\section*{Buoyancy and Marangoni stress in a shallow melt: a sign error and its repair}

A shallow melt layer with one hot end and one cold end is driven in two ways. Its density varies along the layer, which gives buoyancy, and its surface tension varies along the surface, which gives a Marangoni stress. If density and surface tension both fall with rising temperature, both drives move the free surface toward the cold end, and their surface speeds add. \textbf{The first derivation below is wrong}: it gives the two speeds opposite signs. A power balance exposes the error, which is then traced to one line, mended, and evaluated for a thin gallium layer in a model cell.

\subsection*{The layer and the conventions}

The liquid fills $0\le z\le h$, with the floor at $z=0$ and the free surface at $z=h$. Gravity, of magnitude $g$, acts toward negative $z$. The $x$ axis points from the hot end to the cold end, so a positive velocity means motion toward the cold end. The symbol $G>0$ is the \emph{magnitude} of the horizontal temperature gradient:
\begin{equation}
T(x,z)=T_0-Gx+\theta(z),\qquad \frac{\partial T}{\partial x}=-G .
\label{eq:T}
\end{equation}
Here $T_0$ is a reference temperature and $\theta(z)$ is the vertical temperature profile set up by the flow. The density $\rho_\ell$ and the surface tension $\gamma$ are linear in temperature,
\begin{equation}
\rho_\ell=\rho\,[1-\beta(T-T_0)],\qquad \gamma=\gamma_0+\gamma_T(T-T_0),
\label{eq:state}
\end{equation}
with expansion coefficient $\beta>0$ and $\gamma_T=d\gamma/dT<0$. The results rest on these further premises.
\begin{itemize}
\item The liquid is Newtonian, with constant dynamic viscosity $\mu$, kinematic viscosity $\nu=\mu/\rho$ and thermal diffusivity $\kappa$. The density variation is kept in the weight and dropped elsewhere (the Boussinesq approximation).
\item The flow is steady and parallel, with velocity $u(z)$ along $x$. This is the model for the middle of a long cell, away from the end walls at which the liquid turns.
\item The liquid does not slip on the floor. The surface is flat and free of any film, and the gas above exerts no shear on it.
\item The cell is closed at its ends, so no net volume passes through a cross section.
\item No heat crosses the floor or the surface. There is no rotation and no magnetic field.
\end{itemize}

In a parallel flow the inertial term $u\,\partial u/\partial x$ vanishes. With $p$ the pressure and a prime for $d/dz$, the Navier--Stokes equations reduce to
\begin{equation}
\mu u''=\frac{\partial p}{\partial x},\qquad
\frac{\partial p}{\partial z}=-\rho g\,[1-\beta(T-T_0)] .
\label{eq:NS}
\end{equation}
Differentiate the first equation with respect to $z$ and the second with respect to $x$. The mixed derivatives of the pressure are equal, so
\begin{equation}
\mu u'''=\rho g\beta\,\frac{\partial T}{\partial x}=-\rho g\beta G .
\label{eq:ode}
\end{equation}
This third-order equation needs three conditions. The floor and the closed ends supply two:
\begin{equation}
u(0)=0,\qquad \int_0^h u\,dz=0 .
\label{eq:bc}
\end{equation}
The third is the stress condition at the surface. For the solutions we use the scaled height $s=z/h$ and two speeds, both positive by definition:
\begin{equation}
U_B=\frac{g\beta G h^3}{48\,\nu},\qquad U_M=\frac{|\gamma_T|\,G h}{4\mu} .
\label{eq:U}
\end{equation}

\subsection*{The wrong attempt}

\textbf{This attempt contains a sign error, and its answer is wrong.} The equations that carry the error are tagged W.

At a given $G$ the problem for $u$ is linear. The attempt therefore solves for each drive separately and adds the two flows.

\emph{Step 1: buoyancy.} With a stress-free surface, $u'(h)=0$, the solution of \eqref{eq:ode} and \eqref{eq:bc} is
\begin{equation}
u_B=U_B f_B(s),\qquad f_B(s)=-8s^3+15s^2-6s .
\label{eq:fB}
\end{equation}
Substitution confirms it. The third derivative of $f_B$ is $-48$, its slope at $s=1$ is $-24+30-6=0$, and its integral from $0$ to $1$ is $-2+5-3=0$. Since $f_B(1)=1$, buoyancy gives the surface the velocity $+U_B$.

\emph{Step 2: the shape of the Marangoni flow.} Without buoyancy $u'''=0$, so the profile is a parabola. The two conditions \eqref{eq:bc} fix it up to an amplitude $A$:
\begin{equation}
u_M=A f_M(s),\qquad f_M(s)=3s^2-2s .
\label{eq:fM}
\end{equation}
Its surface velocity is $A$, and its shear stress at the surface is $4\mu A/h$.

\emph{Step 3: the surface stress.} The attempt takes the stress to be the temperature coefficient of the surface tension times ``the gradient'' and writes
\begin{equation}
\mu u'(h)=\gamma_T\,G\qquad\text{(wrong)}.
\tag{W1}\label{eq:W1}
\end{equation}
Since $\gamma_T$ is negative, this gives $A=\gamma_T Gh/(4\mu)=-U_M$.

\emph{Step 4: the sum.} Adding the two parts gives the profile
\begin{equation}
u_w=U_B f_B(s)-U_M f_M(s)\qquad\text{(wrong)}
\tag{W2}\label{eq:W2}
\end{equation}
and the surface velocity
\begin{equation}
u_w(h)=G\left[\frac{g\beta h^3}{48\,\nu}-\frac{|\gamma_T|\,h}{4\mu}\right]\qquad\text{(wrong)}.
\tag{W3}\label{eq:W3}
\end{equation}

Because $U_B$ grows as $h^3$ and $U_M$ as $h$, there is one depth $h_c$ at which they are equal. The attempt concludes, wrongly, that the surface of a layer thinner than $h_c$ runs toward the hot end, and that filling the cell to $h_c$ brings the surface to rest.

\subsection*{The symptom}

Several routine checks let this answer through. Both terms of \eqref{eq:W3} have the dimension of a velocity. The profile \eqref{eq:W2} satisfies the momentum equation \eqref{eq:ode}, vanishes on the floor and carries no net flux. These checks cannot detect the error, because any multiple of $f_M$, positive or negative, can be added to a solution of \eqref{eq:ode} and \eqref{eq:bc} without violating either.

The error shows when gravity is switched off. Equation \eqref{eq:W3} then gives $u_w(h)=-U_M$, a surface moving toward the hot end. Now consider a narrow strip of surface lying across the flow. Surface tension pulls outward on both its edges, and the colder edge is pulled harder because $\gamma$ is larger there. The net force points toward the cold end and has the size $|\gamma_T|G$ per unit area. \emph{In the wrong solution the surface moves against the one force that drives the flow.}

A power balance turns this observation into a contradiction. Multiply the first of equations \eqref{eq:NS} by $u$, integrate over the depth by parts, and use $u(0)=0$:
\begin{equation}
\mu\int_0^h (u')^2\,dz=\mu u'(h)\,u(h)-\int_0^h u\,\frac{\partial p}{\partial x}\,dz .
\label{eq:parts}
\end{equation}
By \eqref{eq:NS} and \eqref{eq:ode}, $\partial p/\partial x$ equals its value at the floor minus $\rho g\beta Gz$. The floor value drops out of the integral because the net flux is zero. The surface has no mass, so it passes the force on the strip to the liquid below, and the first term on the right is the power of that force. Per unit area of the layer, a steady flow must therefore obey
\begin{equation}
D=P_M+P_B ,
\label{eq:power}
\end{equation}
where the viscous dissipation and the powers of the two drives are
\begin{equation}
D=\mu\int_0^h (u')^2dz,\qquad
P_M=|\gamma_T|G\,u(h),\qquad
P_B=\rho g\beta G\int_0^h z\,u\,dz .
\label{eq:terms}
\end{equation}

To evaluate these, write a dot for $d/ds$. The integrals of $\dot f_B^{\,2}$, $\dot f_B\dot f_M$ and $\dot f_M^{\,2}$ from $0$ to $1$ are $36/5$, $4$ and $4$. Those of $sf_B$ and $sf_M$ are $3/20$ and $1/12$. From \eqref{eq:U}, $|\gamma_T|G=4\mu U_M/h$ and $\rho g\beta G=48\mu U_B/h^3$. The wrong profile then gives
\begin{equation}
D_w=\frac{\mu}{h}\left(\frac{36}{5}U_B^2-8U_BU_M+4U_M^2\right)
\label{eq:Dw}
\end{equation}
for the dissipation and
\begin{equation}
(P_M+P_B)_w=\frac{\mu}{h}\left(\frac{36}{5}U_B^2-4U_M^2\right)
\label{eq:Pw}
\end{equation}
for the power supplied. Without gravity the dissipation is $+4\mu U_M^2/h$, while the supplied power is $-4\mu U_M^2/h$. The liquid would lose energy to friction and also do work against the surface force, with no source for either. No steady flow can do that.

With gravity present, \eqref{eq:Dw} exceeds \eqref{eq:Pw} by $8\mu U_M(U_M-U_B)/h$. This mismatch is nonzero at every depth except $h_c$, where the wrong solution has its surface at rest and a surface force of either sign does no work. The power test must therefore be made at a depth other than $h_c$, or with $g=0$.

\subsection*{The faulty line}

Steps 1 and 2 are correct, and Step 4 is a valid addition. The fault is in \eqref{eq:W1}. Per unit width, the strip between $x$ and $x+dx$ feels the pull $\gamma(x+dx)$ in the positive direction, the pull $\gamma(x)$ in the negative direction, and the viscous drag $-\mu u'(h)\,dx$ of the liquid below. These forces sum to zero, and the chain rule gives
\begin{equation}
\mu u'(h)=\frac{d\gamma}{dx}=\gamma_T\,\frac{\partial T}{\partial x}
=-\gamma_T\,G=+|\gamma_T|\,G .
\label{eq:stress}
\end{equation}
Two minus signs meet here: the temperature falls along $x$, and the surface tension falls with temperature. Their product makes the surface tension rise along $x$.

Line \eqref{eq:W1} kept the sign of $\gamma_T$ but put the magnitude $G$ in place of the signed derivative $\partial T/\partial x=-G$. The buoyancy equation \eqref{eq:ode} had used the signed derivative. The attempt thus added the buoyant flow of a cell heated at one end to the Marangoni flow of a cell heated at the other.

\subsection*{The mended derivation}

We now treat both drives in one calculation, so that one sign convention governs both. In terms of $s$, equation \eqref{eq:ode} reads $d^3u/ds^3=-48U_B$. Three integrations with $u(0)=0$ give
\begin{equation}
u=-8U_B s^3+a s^2+b s ,
\label{eq:cubic}
\end{equation}
with constants $a$ and $b$. The stress condition \eqref{eq:stress} says that $du/ds=4U_M$ at $s=1$. Together with zero net flux it gives
\begin{equation}
-24U_B+2a+b=4U_M,\qquad -2U_B+\frac{a}{3}+\frac{b}{2}=0 .
\label{eq:ab}
\end{equation}
Six times the second equation is $2a+3b=12U_B$. Subtracting the first, in the form $2a+b=24U_B+4U_M$, leaves $b=-6U_B-2U_M$, and then $a=15U_B+3U_M$. The profile is
\begin{equation}
u=U_B\,(-8s^3+15s^2-6s)+U_M\,(3s^2-2s) .
\label{eq:u}
\end{equation}
Both polynomials equal one at $s=1$. The surface velocity $u_s=u(h)$, directed toward the cold end, is therefore
\begin{equation}
\boxed{\,u_s=U_B+U_M=G\left[\frac{g\beta h^3}{48\,\nu}+\frac{|\gamma_T|\,h}{4\mu}\right].}
\label{eq:us}
\end{equation}
With $\mu=\rho\nu$, the ratio of the two contributions is
\begin{equation}
r=\frac{U_B}{U_M}=\frac{\rho g\beta h^2}{12\,|\gamma_T|}=\left(\frac{h}{h_c}\right)^2,
\qquad h_c^2=\frac{12\,|\gamma_T|}{\rho g\beta} .
\label{eq:hc}
\end{equation}
The Marangoni stress supplies the larger share of the surface speed below $h_c$, and buoyancy does so above it. At $h_c$ the shares are equal and $u_s=2U_M$. Neither the gradient nor the viscosity enters $h_c$. The wrong attempt leads to the same depth, so a correct value of $h_c$ is no evidence that the signs are right.

\emph{The power balance now closes.} For the profile \eqref{eq:u}, the definitions \eqref{eq:terms} give
\begin{equation}
P_M=\frac{\mu}{h}\left(4U_BU_M+4U_M^2\right),\qquad
P_B=\frac{\mu}{h}\left(\frac{36}{5}U_B^2+4U_BU_M\right),
\label{eq:P}
\end{equation}
and
\begin{equation}
D=\frac{\mu}{h}\left(\frac{36}{5}U_B^2+8U_BU_M+4U_M^2\right).
\label{eq:D}
\end{equation}
Both powers are positive, and their sum equals $D$ at every depth.

\emph{A form with signed quantities.} If $\partial T/\partial x$ and $\gamma_T$ are carried through \eqref{eq:ode} and \eqref{eq:stress} with their signs, the same steps give
\begin{equation}
u(h)=-\frac{\partial T}{\partial x}\left[\frac{g\beta h^3}{48\,\nu}-\frac{\gamma_T\,h}{4\mu}\right].
\label{eq:signed}
\end{equation}
Reversing the $x$ axis changes the sign of both terms together, so no choice of axis can set the drives against each other. With $\beta>0$ they oppose each other when $\gamma_T>0$. The wrong answer \eqref{eq:W3} is thus the solution for a different liquid, one whose surface tension rises with temperature.

\subsection*{What the sign does below the surface}

\emph{The return flow.} The quotient $u/s$ from \eqref{eq:u} is a quadratic in $s$ that is negative at the floor and positive at the surface. It therefore has one zero inside the layer, at
\begin{equation}
s_0=\frac{4(3r+1)}{15r+3+\sqrt{33r^2+26r+9}} .
\label{eq:s0}
\end{equation}
Liquid above this height moves toward the cold end, and liquid below it returns toward the hot end. The height is $2/3$ for $r=0$ and tends to $(15-\sqrt{33})/16=0.578$ for large $r$.

\emph{The stress on the floor.} The liquid exerts on the floor the shear stress
\begin{equation}
\tau_0=\mu u'(0)=-\frac{2\mu}{h}\,(3U_B+U_M),
\label{eq:floor}
\end{equation}
directed toward the hot end. The wrong profile follows from the correct one by replacing $U_M$ with $-U_M$, so it reverses the direction of this stress when $r<1/3$.

\emph{The vertical temperature difference.} With \eqref{eq:T}, the steady heat equation becomes $\kappa\theta''=u\,\partial T/\partial x=-Gu$. One integration from the insulated floor gives
\begin{equation}
\theta'=\frac{Gh}{\kappa}\,s^2(1-s)\left[U_B(3-2s)+U_M\right].
\label{eq:theta}
\end{equation}
This vanishes at $s=1$, as the insulated surface requires, so the temperature field \eqref{eq:T} is consistent with the flow. A second integration gives the temperature of the surface above that of the floor at the same $x$:
\begin{equation}
\Delta\theta=\frac{Gh^2}{\kappa}\left(\frac{3}{20}U_B+\frac{1}{12}U_M\right).
\label{eq:dT}
\end{equation}
The surface is the warmer side, because the upper stream arrives from the hot end. The wrong profile changes the sign of the $U_M$ term and makes the surface colder than the floor when $r<5/9$.

\subsection*{The size of the error in the model cell}

Subtracting \eqref{eq:us} from \eqref{eq:W3} gives the absolute and the relative error of the surface velocity:
\begin{equation}
u_w(h)-u_s=-2U_M,\qquad
\frac{u_w(h)-u_s}{u_s}=-\frac{2}{1+(h/h_c)^2} .
\label{eq:err}
\end{equation}
The relative error is fixed by $h/h_c$. It does not fall when the gradient is reduced, and it is the same for any melt that meets the premises at the same $h/h_c$.

For the gallium layer we take a model liquid metal with these assumed round parameters: density $\rho=6000$~kg/m$^3$, viscosity $\mu=2$~mPa\,s, expansion coefficient $\beta=0.00012$~K$^{-1}$, surface tension coefficient $\gamma_T=-0.07$~mN/(m\,K) and thermal diffusivity $\kappa=12$~mm$^2$/s. The numbers that follow belong to this model and are not measured properties of gallium. The cell is filled to $h=4$~mm, the gradient is $G=20$~K/m, and $g=9.81$~m/s$^2$.

Equation \eqref{eq:hc} gives $h_c=10.9$~mm and $r=0.135$, so the Marangoni stress is the stronger drive in this cell. The two speeds are $U_B=0.0942$~mm/s and $U_M=0.700$~mm/s. The surface moves toward the \emph{cold} end at $0.794$~mm/s, whereas the wrong attempt has it moving toward the \emph{hot} end at $0.606$~mm/s. The error is $1.40$~mm/s in magnitude, or $176$\,\% of the correct speed. In $30$~s a marker carried by the surface travels $23.8$~mm toward the cold end and arrives $42$~mm from the position that the attempt predicts.

Since $r$ is below both $1/3$ and $5/9$, the floor stress and the vertical temperature difference come out with the wrong sign too. The floor stress is $-0.983$~mPa, against the wrong $+0.417$~mPa. The temperature difference is $+1.93$~mK, against the wrong $-1.18$~mK. The power test fails plainly: the wrong flow dissipates $748$~nW/m$^2$, while its drives supply $-948$~nW/m$^2$.

The table gives the parallel-flow results for several depths at the same gradient. Velocities are in mm/s and are positive toward the cold end. The last column is the magnitude of the relative error \eqref{eq:err}.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$h$ (mm) & $U_B$ & $U_M$ & $u_s$ (correct) & $u_w(h)$ (wrong) & error (\%)\\
\hline
$2$ & $0.0118$ & $0.350$ & $0.362$ & $-0.338$ & $193$\\
$4$ & $0.0942$ & $0.700$ & $0.794$ & $-0.606$ & $176$\\
$8$ & $0.753$ & $1.40$ & $2.15$ & $-0.647$ & $130$\\
$h_c=10.9$ & $1.91$ & $1.91$ & $3.82$ & $0$ & $100$\\
$15$ & $4.97$ & $2.62$ & $7.59$ & $2.34$ & $69.2$\\
\hline
\end{tabular}
\end{center}

Below $h_c$ the wrong formula reverses the surface flow. At $h_c$ it predicts a standstill for a surface that moves at $3.82$~mm/s. Above $h_c$ it gives the right direction with too small a speed, so a check of direction in a deep layer would miss the error. By \eqref{eq:err}, the error falls to one tenth of the correct speed at $h=\sqrt{19}\,h_c$, which is $47.5$~mm for this liquid.

The depth $h$ varies continuously in the plot, which shows the correct and the wrong surface velocity of the model liquid, together with $U_B$ and $U_M$, at the fixed gradient $G=20$~K/m. The correct velocity $u_s$ is positive and rises at every depth, while the wrong one lies $2U_M$ below it and is negative in thin layers. The wrong curve passes through zero at $h_c=10.9$~mm, where the cubic $U_B$ overtakes the linear $U_M$.

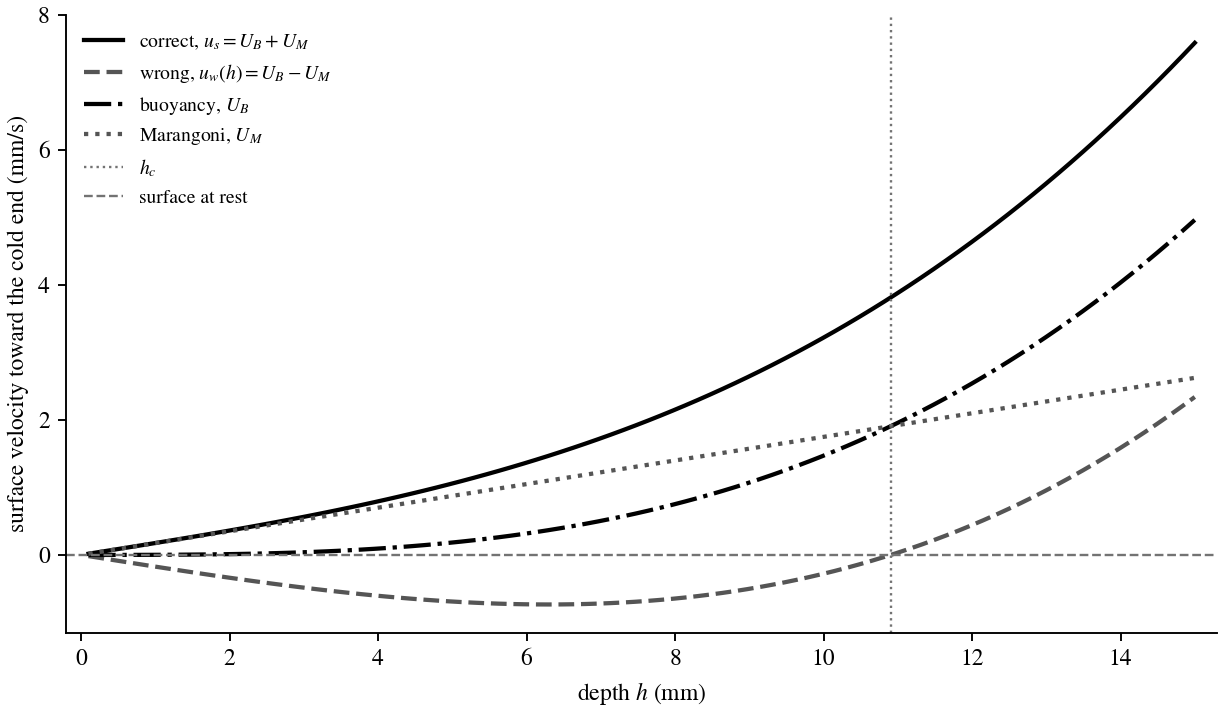

For the design of the cell, the mended result \eqref{eq:us} is a sum of two positive terms that both grow with depth. With $\beta>0$ and $\gamma_T<0$, no filling depth brings the surface to rest, and the surface flow is slowed by making the layer thinner or the gradient smaller.